HOW ADSORBED VAPOUR LOWERS THE REVERSIBLE BOND ENERGY

A bonded pair of wafers is opened in a vapour that adsorbs on the freshly exposed faces. The goal is the reversible separation energy W as a function of the vapour's partial pressure p:

W(p) = W(0) − 2NkT ln(1 + p/p₀)

Cover the lines after each "Predict" and answer before reading on.

1. Conventions and premises

W is the work done on the system per unit area of bond when the bond is opened reversibly. One unit of bond area becomes two unit areas of new face. T is the absolute temperature, k is Boltzmann's constant and ln is the natural logarithm.

(a) The temperature is uniform and fixed. The vapour comes from a reservoir so large that opening the bond leaves p unchanged.

(b) The gas is an ideal mixture. Its other constituents do not adsorb.

(c) Each new face has N equivalent, independent adsorption sites per area. A site holds at most one molecule. Adsorption is reversible and follows the Langmuir law, so the number of adsorbed molecules per area of face is

Γ = N p/(p + p₀).   (1)

At p = p₀ half the sites are filled. The half-coverage pressure p₀ depends on T and not on p.

(d) The closed interface holds none of this vapour, and none dissolves in the solids.

(e) The solids are rigid, and the adsorbed layer takes up no gas volume. In the open state the two faces are so far apart that they do not interact, and no liquid lies between them.

The outer surfaces of the wafers are the same before and after opening, so their contributions cancel and are left out.

2. Which free energy gives the work?

Predict: the solids gain adsorbed molecules as the bond opens. Is the work simply the change in free energy of the solids with their adsorbed layers?

It is not, because the reservoir loses those molecules. At fixed temperature, reversible work equals the change in Helmholtz free energy of everything involved, here solids, adsorbed layers and reservoir.

Let F₁ be the free energy of the closed solids and F₂ that of the open solids with their adsorbed layers, both per unit area of bond. Let n be the number of molecules adsorbed on both faces together, per unit area of bond. By (e) the gas volume is unchanged. The reservoir therefore changes its free energy by −μn, where μ is the chemical potential of the vapour. By (a), μ stays constant during the opening. Hence

W = F₂ − F₁ − μn.   (2)

By (c) and (d), n rises from zero to

n = 2Γ.   (3)

The factor 2 counts the two faces.

3. Compare two slightly different vapours

Now repeat the opening at a slightly different chemical potential, μ + dμ, at the same temperature.

Predict: which terms of equation (2) change, and which changes cancel?

F₁ does not change, because the closed interface holds no vapour and the solids are rigid. F₂ changes because the open faces take up dn more molecules. They are in equilibrium with the vapour at fixed temperature and area, so

dF₂ = μ dn.

The last term of (2) changes by −μ dn − n dμ. Adding the pieces gives

dW = μ dn − μ dn − n dμ = −n dμ.

With equation (3),

dW = −2Γ dμ.   (4)

This is the Gibbs adsorption equation for the two new faces. The minus sign says that a vapour which adsorbs on the open faces makes opening cheaper as its chemical potential rises.

4. Change the variable to pressure

For an ideal vapour in a mixture, with p* a fixed reference pressure,

μ = μ*(T) + kT ln(p/p*).

At fixed T this gives

dμ = kT dp/p.   (5)

Predict: dμ contains 1/p, which grows without bound as p goes to zero. Will dW/dp do the same?

Insert (1) and (5) into (4):

dW/dp = −2 · N p/(p + p₀) · kT/p = −2NkT/(p + p₀).   (6)

The factor p in the coverage cancels the 1/p. The slope tends to the finite value −2NkT/p₀ in the dry limit.

5. Integrate from the dry bond

The lower limit needs a meaning. As p → 0, n goes to zero in proportion to p, while μ contains ln p. Since p ln p → 0, the product μn vanishes. F₂ tends to the free energy of the bare open solids. Equation (2) then gives W(0) as the separation energy without vapour.

Integrate (6) from 0 to p, writing u for the running pressure:

W(p) − W(0) = −2NkT ∫₀ᵖ du/(u + p₀)
            = −2NkT [ln(p + p₀) − ln p₀].

Combining the logarithms gives

W(p) = W(0) − 2NkT ln(1 + p/p₀).   (7)

This is the result sought.

6. Check it by counting states

Equation (7) can also be reached without integrating over pressure.

Give an empty site the statistical weight 1. An occupied site has a weight proportional to exp(μ/kT), and by the ideal-gas formula this is proportional to p. Write the weight as p/p₁, with p₁ still unknown.

Predict: what must p₁ be?

The mean occupation of a site is its occupied weight divided by the sum of both weights:

(p/p₁)/(1 + p/p₁) = p/(p + p₁).

Agreement with equation (1) requires p₁ = p₀.

For M independent sites, the sum over all arrangements is

Σⱼ C(M, j) (p/p₀)ʲ = (1 + p/p₀)ᴹ,   j = 0, 1, …, M,

where C(M, j) is the number of ways to choose j occupied sites. The grand potential, which is the free energy minus μ times the number of adsorbed molecules, is −kT times the logarithm of this sum:

−MkT ln(1 + p/p₀).

Unit area of bond exposes M = 2N sites. Equation (2) says that this grand potential is added to the separation energy of the bare solids, which reproduces (7), including its sign and its factor 2.

7. Read the result

Let θ = p/(p + p₀) be the fraction of filled sites. Then 1 − θ = p₀/(p + p₀), and (7) becomes

W(p) = W(0) + 2NkT ln(1 − θ).

The logarithm is negative for 0 < θ < 1, so W falls.

Predict: when nearly all sites are full, does W stop falling?

It does not. Equation (4) contains the number of adsorbed molecules, not its rate of change. A full layer still gives dW = −2N dμ, and μ keeps rising with pressure. For p much larger than p₀, a tenfold rise in p lowers W by an amount that approaches 2NkT ln 10.

In the opposite limit, p much smaller than p₀, expanding the logarithm gives a lowering of 2NkT p/p₀, which is linear in pressure.

The lowering W(0) − W(p), in units of 2NkT, is compared with the filled fraction θ, both plotted against p/p₀ on a logarithmic axis at fixed temperature. The two curves run together at low pressure. At high pressure θ levels off towards 1, while the lowering keeps rising along a nearly straight line.

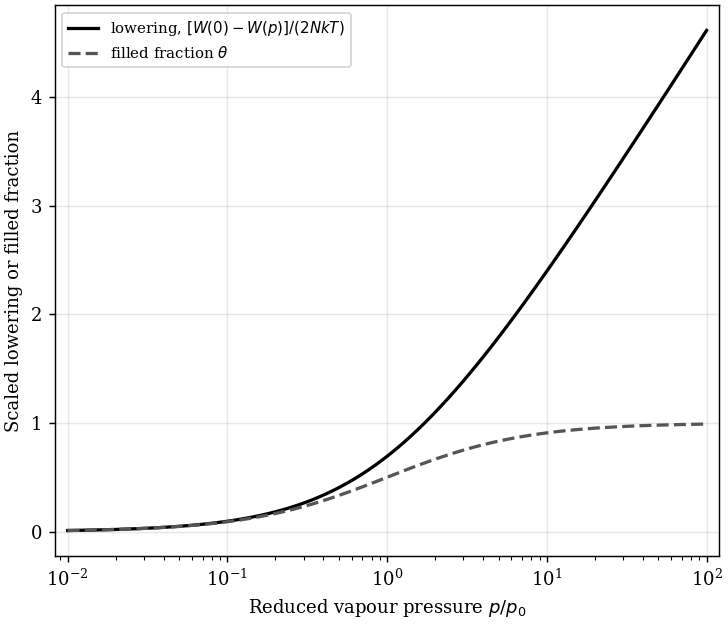

8. Numerical illustration: a model alumina–alumina bond in humid air

Take a model alumina–alumina bond at 80 °C in humid air with a water-vapour partial pressure p = 10000 Pa. Water is the adsorbing vapour and obeys the premises above. The model parameters are assumed:

N = 5 nm⁻² on each face (assumed)
p₀ = 1000 Pa (assumed)
W(0) = 1.0 J/m² (assumed)

The results therefore belong to this model and are not measured properties of alumina.

Step 1. The absolute temperature is T = (80 + 273.15) K = 353.15 K, so kT = 4.88 × 10⁻²¹ J.

Step 2. The energy scale for both faces is 2NkT = 0.0488 J/m².

Step 3. The fraction of filled sites is θ = 0.909, and the logarithm is ln(1 + p/p₀) = 2.40.

Step 4. The lowering is the product of the scale and the logarithm:

W(0) − W(p) = 0.117 J/m².

Step 5. The separation energy in the humid air is

W(p) = 0.883 J/m²,

a reduction of 11.7 % from the dry value.

Predict: at what partial pressure is the lowering half as large? Is it half of p?

Call this pressure p₂. Equation (7) requires

ln(1 + p₂/p₀) = ½ ln(1 + p/p₀),

and therefore

p₂ = p₀ [√(1 + p/p₀) − 1] = 2320 Pa.

This is less than half of p. The lowering is logarithmic, so the first part of the pressure rise does more than its proportional share.